# A diverging iteration with a finite limit

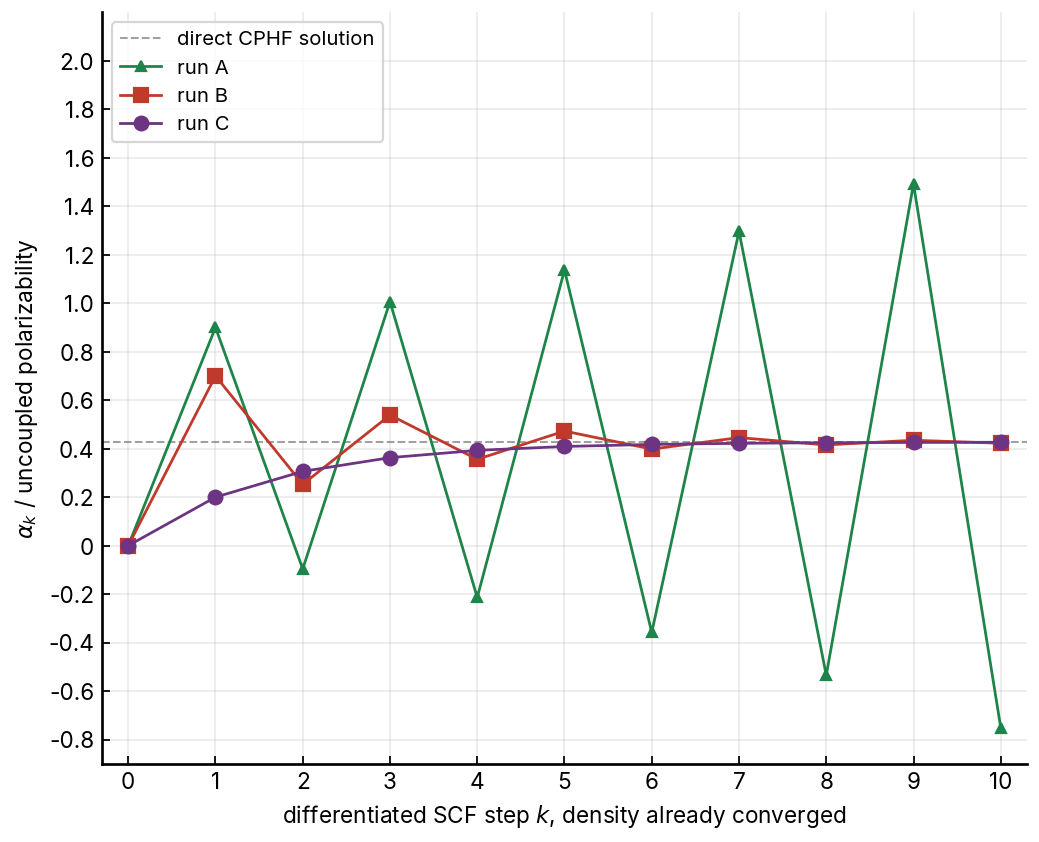

**The claim:** "The swings of run A grow with every step, so the polarizability it is computing must be infinite."

**The part of the figure that refutes it:** the first three green triangles. They already contain the finite answer.

The system is H₂ stretched to 2.5 Å, in restricted Hartree–Fock theory with a minimal basis. The density has converged, and each run iterates only its response to an electric field, starting from zero. The vertical axis compares the result with the uncoupled polarizability, in which the electrons feel the applied field alone.

With one occupied and one virtual orbital, there is only one way to respond. Each step therefore multiplies the distance from the fixed point by the same number, $\lambda$, and so multiplies the jump between neighbouring points by $\lambda$ too. Run A jumps from 0 to about 0.9, then down to about −0.1:

$$
\lambda\approx\frac{-0.1-0.9}{0.9-0}\approx-1.11 .
$$

The fixed point $q$ follows from the first jump, $0.9=(1-\lambda)\,q$:

$$
q\approx\frac{0.9}{2.11}\approx0.43 .
$$

Compare this with the dashed line, which comes from solving the response equation directly. Run A moves away from this value, yet its points reveal where it is.

**The hidden parameters.** Each step mixes in a fraction $\beta$ of the newly computed response. The first new response is the uncoupled one, so the height of a run at $k=1$ is its $\beta$. The three runs differ in nothing else.

The second parameter belongs to the molecule: the ratio of the coupling $A$ to the orbital gap $\Delta$. Since $q=\Delta/(\Delta+A)$,

$$
\frac{A}{\Delta}=\frac1q-1\approx1.3 .
$$

The two combine in $\lambda=1-\beta(1+A/\Delta)=1-\beta/q$. Convergence requires $|\lambda|<1$, which here means $0<\beta<2q$. This can be checked by eye: a run settles if its first point after zero lies less than twice as high as the dashed line. Red passes this test and green narrowly fails, though both overshoot at first.

**What survives of the claim.** Run A does carry a warning, but a different one. With $\beta\le1$, growing swings require $q<\tfrac12$, and thus $A>\Delta$. For a single orbital pair in Hartree–Fock theory, that implies that the restricted solution is unstable toward spin polarisation. The polarizability is finite, but it belongs to a state that can lower its energy by letting the two spins occupy different orbitals. Stronger damping, as in run C, cures the iteration and leaves that instability untouched.